Smearing and grid errors in double-delta sums

A double-delta sum collects pairs of electron states that both lie at the Fermi energy. On a computer each delta function is a Gaussian of width s and each zone integral is a sum over a grid of spacing dk. This page derives the error due to s, the value that s imposes on the nesting function at q = 0, the error due to dk, and the condition that ties the two parameters together.

1. Definitions and premises

Energies are measured from the Fermi energy, so E_F = 0. Band n has energy ε_n(k), continuous and periodic in k. The symbol ∫dk stands for the integral over the Brillouin zone divided by its volume, unless a section states otherwise. Densities of states are per unit cell and per spin:

N(E) = Σ_n ∫dk δ(E − ε_n(k)),  N ≡ N(0).

Primes on N denote derivatives with respect to energy, taken at E = 0. The smeared delta function is

δ_s(x) = exp(−x²/s²) / (s√π),  s > 0.  (1)

Its integral is 1, its odd moments vanish by symmetry, and its even moments begin with

⟨x²⟩ = s²/2,  ⟨x⁴⟩ = 3s⁴/4.  (2)

With this convention s is √2 times the standard deviation.

The smeared nesting function is

ξ_s(q) = Σ_mn ∫dk δ_s(ε_n(k)) δ_s(ε_m(k+q)).  (3)

The electron-phonon sum has the same form with a weight W_mn(k,k+q) ≥ 0, which contains the squared matrix element and any phonon factor, and with a further integral over q:

D_s = Σ_mn ∫dq ∫dk W_mn(k,k+q) δ_s(ε_n(k)) δ_s(ε_m(k+q)).  (4)

2. Smearing error on a converged grid

Start with one delta function. Sorting the states by energy gives

N_s = Σ_n ∫dk δ_s(ε_n(k)) = ∫dE N(E) δ_s(E).  (5)

Premise: N(E) has four continuous derivatives, and the fourth is bounded by M at all energies. Taylor's theorem then gives

N(E) = N + N′E + N″E²/2 + N‴E³/6 + r(E),  |r(E)| ≤ M E⁴/24.

Insert this into (5). The terms in E and E³ integrate to zero. The quadratic term gives (N″/2)(s²/2), and by (2) the remainder is at most (M/24)(3s⁴/4). Hence

N_s = N + (s²/4) N″ + O(s⁴),  remainder at most M s⁴/32.  (6)

At a smooth maximum with N″ < 0 the leading error is negative: smearing lowers the density of states.

Now take two delta functions. For fixed k, the point k′ = k+q runs over the zone once as q does, because the bands are periodic. With the weight periodic as well, (4) becomes an integral over independent k and k′. Sorting both by energy defines

A(E,E′) = Σ_mn ∫dk ∫dk′ W_mn(k,k′) δ(E − ε_n(k)) δ(E′ − ε_m(k′)),

D_s = ∫dE ∫dE′ A(E,E′) δ_s(E) δ_s(E′).

Premise: A has continuous and bounded derivatives up to fourth order. In its Taylor expansion about (0,0) every term with an odd power of E or of E′ integrates to zero, including the mixed term EE′. The two pure quadratic terms each contribute as in (6):

D_s = A + (s²/4)(∂²A/∂E² + ∂²A/∂E′²) + O(s⁴),  evaluated at (0,0).  (7)

For a constant weight W, A(E,E′) = W N(E)N(E′), and the double integral factorises:

D_s = W N_s² = W [N² + (s²/2) N N″ + O(s⁴)].  (8)

A coupling strength normalised per state at the Fermi energy contains D_s divided by a density of states. Division by N_s leaves W N_s, with relative error s²N″/(4N) to leading order. Division by the unsmeared N leaves W N_s²/N, with twice that error. The normalisation therefore has to be stated with the result.

3. A Gaussian peak at the Fermi energy

Take the model density of states

N(E) = N_b + N_p exp(−E²/w²),  N = N_b + N_p,  (9)

with a constant background N_b and a peak of height N_p and width w. The product of the peak and δ_s is a Gaussian with exponent −E²(1/w² + 1/s²). Its integral is √π ws/√(w² + s²), and division by s√π gives

N_s = N_b + N_p w/√(w² + s²).  (10)

For s < w the binomial series gives N_s = N − N_p s²/(2w²) + …, which agrees with (6) because N″ = −2N_p/w². For s > w that series diverges, while (10) still holds. As s grows without limit, N_s tends to N_b and the peak is lost from the sum.

Let β be the permitted relative reduction of N_s, with βN < N_p. Setting N_s = (1 − β)N in (10) gives

w/√(w² + s²) = 1 − b,  b = βN/N_p,

s = w √[1/(1 − b)² − 1].  (11)

At fixed β and fixed ratio N_p/N, the permitted s is proportional to the peak width w.

4. The nesting function at small q

At q = 0 take the intraband part of (3), m = n. Both delta functions then have the same argument. Squaring (1) gives

δ_s(x)² = exp(−2x²/s²)/(πs²) = δ_{s/√2}(x) / (s√(2π)).  (12)

The second form is a normalised Gaussian of width s/√2 times a constant. Therefore

ξ_s(0) = N_{s/√2} / (s√(2π)) = [N + (s²/8) N″ + O(s⁴)] / (s√(2π)).  (13)

The factor s²/8 follows from (6) with s replaced by s/√2. For N > 0 this value diverges as 1/s when s → 0, so the q = 0 value has no finite limit without smearing.

To see how this joins the behaviour at finite q, take one band with these premises: the velocity has constant magnitude v, its directions are uniformly distributed over a sphere on each constant-energy surface, N(E) is the constant N across the smearing window, and q is small enough to use ε(k+q) = ε(k) + ħ**v**·**q**. Let μ be the cosine of the angle between **v** and **q**. Then

ξ_s(q) = N ∫ from −1 to 1 (dμ/2) ∫dE δ_s(E) δ_s(E + ħvqμ).

For the energy integral, complete the square: E² + (E+u)² = 2(E + u/2)² + u²/2. This yields

∫dE δ_s(E) δ_s(E+u) = exp(−u²/(2s²)) / (s√(2π)).  (14)

Setting u = ħvqμ and integrating over μ gives

ξ_s(q) = [N/(2ħvq)] erf(ħvq/(√2 s)).  (15)

Two limits follow:

• s → 0 at fixed q > 0: the error function tends to 1 and ξ → N/(2ħvq), which diverges as 1/q.
• q → 0 at fixed s: erf(z) → 2z/√π and ξ_s → N/(s√(2π)), in agreement with (13) for constant N.

The 1/q curve reaches the saturation value at q = √(π/2) s/(ħv). This wavevector shrinks in proportion to s. In three dimensions the volume element contains q², so the 1/q divergence is integrable.

5. Grid error for one delta function

Premise: a planar sheet of the Fermi surface has its normal along a grid axis, and its band is linear, ε = ħvk, over the range where the Gaussian has weight. Here k is measured from the sheet along its normal. The sum and the integral are extended to all k. Grid points sit at k_j = k₀ + j dk with integer j. Poisson's summation formula states

dk Σ_j f(k_j) = Σ_m f̂(2πm/dk) exp(2πi m k₀/dk),  f̂(G) = ∫dk f(k) exp(−iGk),

where dk is now an ordinary length element. The term m = 0 is the integral; all others are aliasing errors.

The Fourier transform of (1) is

∫dx δ_s(x) exp(−itx) = exp(−s²t²/4).  (16)

With x = ħvk, the variable t equals G/(ħv), and the change of variable gives a factor 1/(ħv). For G = 2πm/dk the exponent is −m²X², with

X = πs/(ħv dk).  (17)

Combining the terms m and −m gives

dk Σ_j δ_s(ħvk_j) = (1/ħv) [1 + 2 Σ_{m≥1} exp(−m²X²) cos(2πm k₀/dk)].  (18)

Since m² ≥ m, a geometric series bounds the relative error by 2 exp(−X²)/[1 − exp(−X²)]. It falls as exp(−X²) when X grows.

6. Grid error for two delta functions at fixed q

At q = 0, equation (12) replaces s by s/√2, so X² becomes X²/2. For the same planar sheet,

relative error of the q = 0 sum = 2 Σ_{m≥1} exp(−m²X²/2) cos(2πm k₀/dk).  (19)

The exponent is half that of the single sum, because the product of two equal Gaussians is narrower than either one.

At finite q the two sheets can cross at an angle. Let **v**₁ and **v**₂ be the velocities at k and k+q, with equal magnitude v and angle θ between them, 0 < θ < π. Let both lie in a plane spanned by two axes of a cubic grid. The summand does not depend on the third coordinate, so a square grid in the plane remains. Near the crossing line the summand is

f(**k**) = δ_s(ħ**v**₁·**k**) δ_s(ħ**v**₂·**k**),

with **k** measured from the crossing. For each reciprocal vector **G** of the grid, write

**G** = ħ(t₁**v**₁ + t₂**v**₂).

In the variables x = ħ**v**₁·**k** and y = ħ**v**₂·**k** the phase **G**·**k** is t₁x + t₂y, and the area element acquires the factor 1/(ħ²v² sin θ). Applying (16) twice gives

f̂(**G**)/f̂(0) = exp[−s²(t₁² + t₂²)/4].  (20)

It remains to find how small t₁² + t₂² can be. Squaring **G** gives

G² = ħ²v²(t₁² + t₂² + 2t₁t₂ cos θ) ≤ ħ²v²(1 + |cos θ|)(t₁² + t₂²).

The inequality holds because the right side minus the left side is ħ²v²|cos θ|(t₁ ∓ t₂)², with the upper sign for cos θ ≥ 0. Every nonzero **G** of the square grid has G ≥ 2π/dk. Hence

f̂(**G**)/f̂(0) ≤ exp[−X²/(1 + |cos θ|)].  (21)

For cos θ > 0 the bound is reached when a shortest **G** is parallel to **v**₁ + **v**₂. Perpendicular sheets have the exponent X² of a single delta function. As the sheets become parallel, the exponent falls to X²/2 and joins (19).

For the q-integrated sum with constant weight, let k and k′ run over independent copies of the same grid. The sum is then a product of two single sums, and each factor carries the error (18). A grid that converges the integrated sum to a given tolerance can thus still miss it for ξ_s(q) at q = 0.

7. Order of the limits

Fixed grid, s → 0. The zone contains a finite number of grid points. If none has ε_n(k) = 0, every term of the single sum tends to zero, and so does the sum. If a point does have ε_n(k) = 0, its term grows as 1/s. Neither outcome is a finite N > 0.

Fixed s, dk → 0. The summand is continuous in k, so the grid sum converges to N_s. Letting s → 0 afterwards gives N by (6). The same order applied to D_s gives A(0,0) by (7).

Joint limit. For the planar sheet, the bound after (18) shows that it suffices to let s → 0 and X → ∞ together, that is, dk must vanish faster than s. The choice s ∝ dk^p with 0 < p < 1 does this. The choice s = αħv dk with constant α does not: X stays at πα, and for k₀ = 0 all terms in (18) are positive, so the relative error stays constant.

8. Numerical illustration: Nb₃Sn with a sharp peak at E_F

The lattice constant is a = 5.289 Å (compiled value, Priinits 2024, temperature not stated). The lattice is primitive cubic (space group 223), so n grid points along a cube axis have spacing dk = 2π/(na), and (17) becomes X = san/(2ħv).

The electronic structure is a model. The density of states is (9) with assumed values N_b = 4 eV⁻¹, N_p = 6 eV⁻¹ and w = 50 meV. Part of the background is assumed to come from a planar sheet normal to a cube axis, with a linear band of assumed speed v = 2 × 10⁵ m/s. The grid error is evaluated for this sheet.

Step 1: choose s from the peak. Permit a reduction of N_s by β = 2 %. Equation (11) gives s = 13.2 meV. The density of states falls from 10.0 to 9.80 eV⁻¹. The quadratic term of (6) alone would predict a reduction of 2.10 %. For constant weight, D_s is lowered by 3.96 %.

Step 2: find the saturation value. Equation (13), with (10) evaluated at width s/√2, gives an intraband ξ_s(0) = 298 eV⁻².

Step 3: choose the grid from the steep sheet. Require a relative error of at most η = 1 % in its q = 0 sum, for the worst offset k₀ = 0. Keeping m = 1 in (19), the condition 2 exp(−X²/2) ≤ η becomes

n ≥ [2ħv/(sa)] √[2 ln(2/η)].

The smallest integer is n = 123.0, with dk = 0.00966 Å⁻¹ and X = 3.27. The error of the q = 0 sum is then 0.946 %, while the single sum (18) has an error of 0.00447 %. Doubling the spacing at the same s raises the q = 0 error to 53.4 %.

The relative error of the grid sum over the steep sheet is plotted against n for the single delta function and for the q = 0 product, with s = 13.2 meV, v = 2 × 10⁵ m/s and k₀ = 0 held fixed. The single sum meets the tolerance η from n = 87 on, whereas the q = 0 sum needs n = 123.

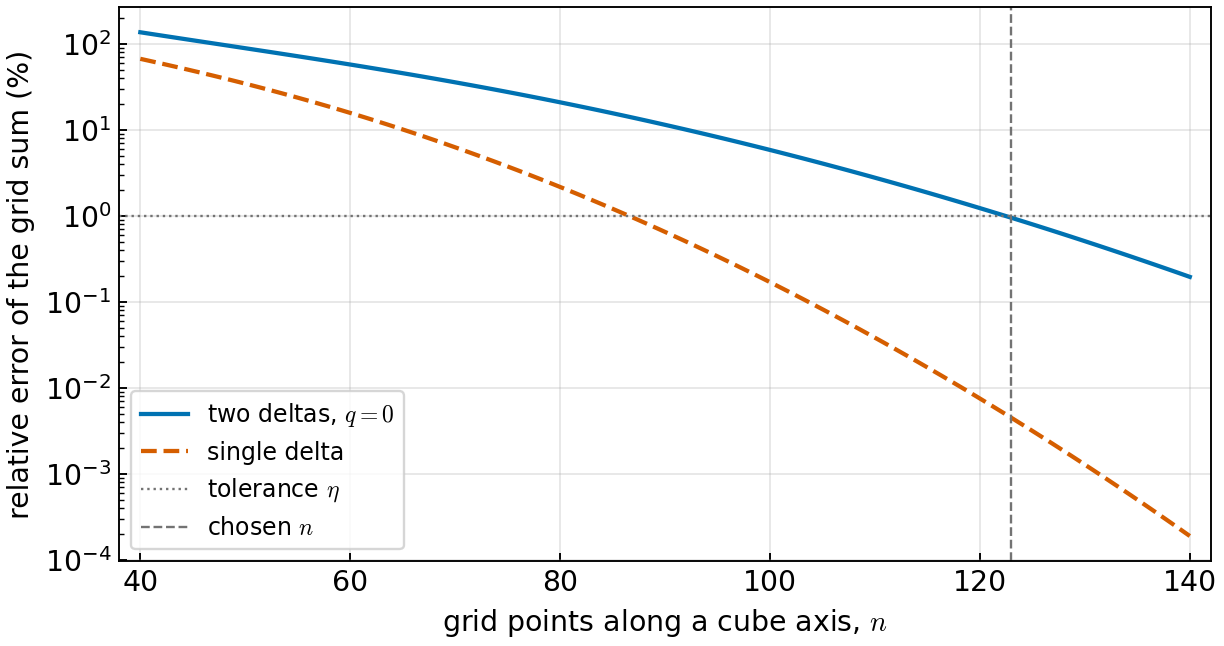

The peak fixes s, and the steep sheet then fixes dk. By (11), s is proportional to w at fixed β and N_p/N, so the required n is proportional to 1/w before rounding. Halving the peak width doubles n and multiplies the number of points in the three-dimensional grid by eight.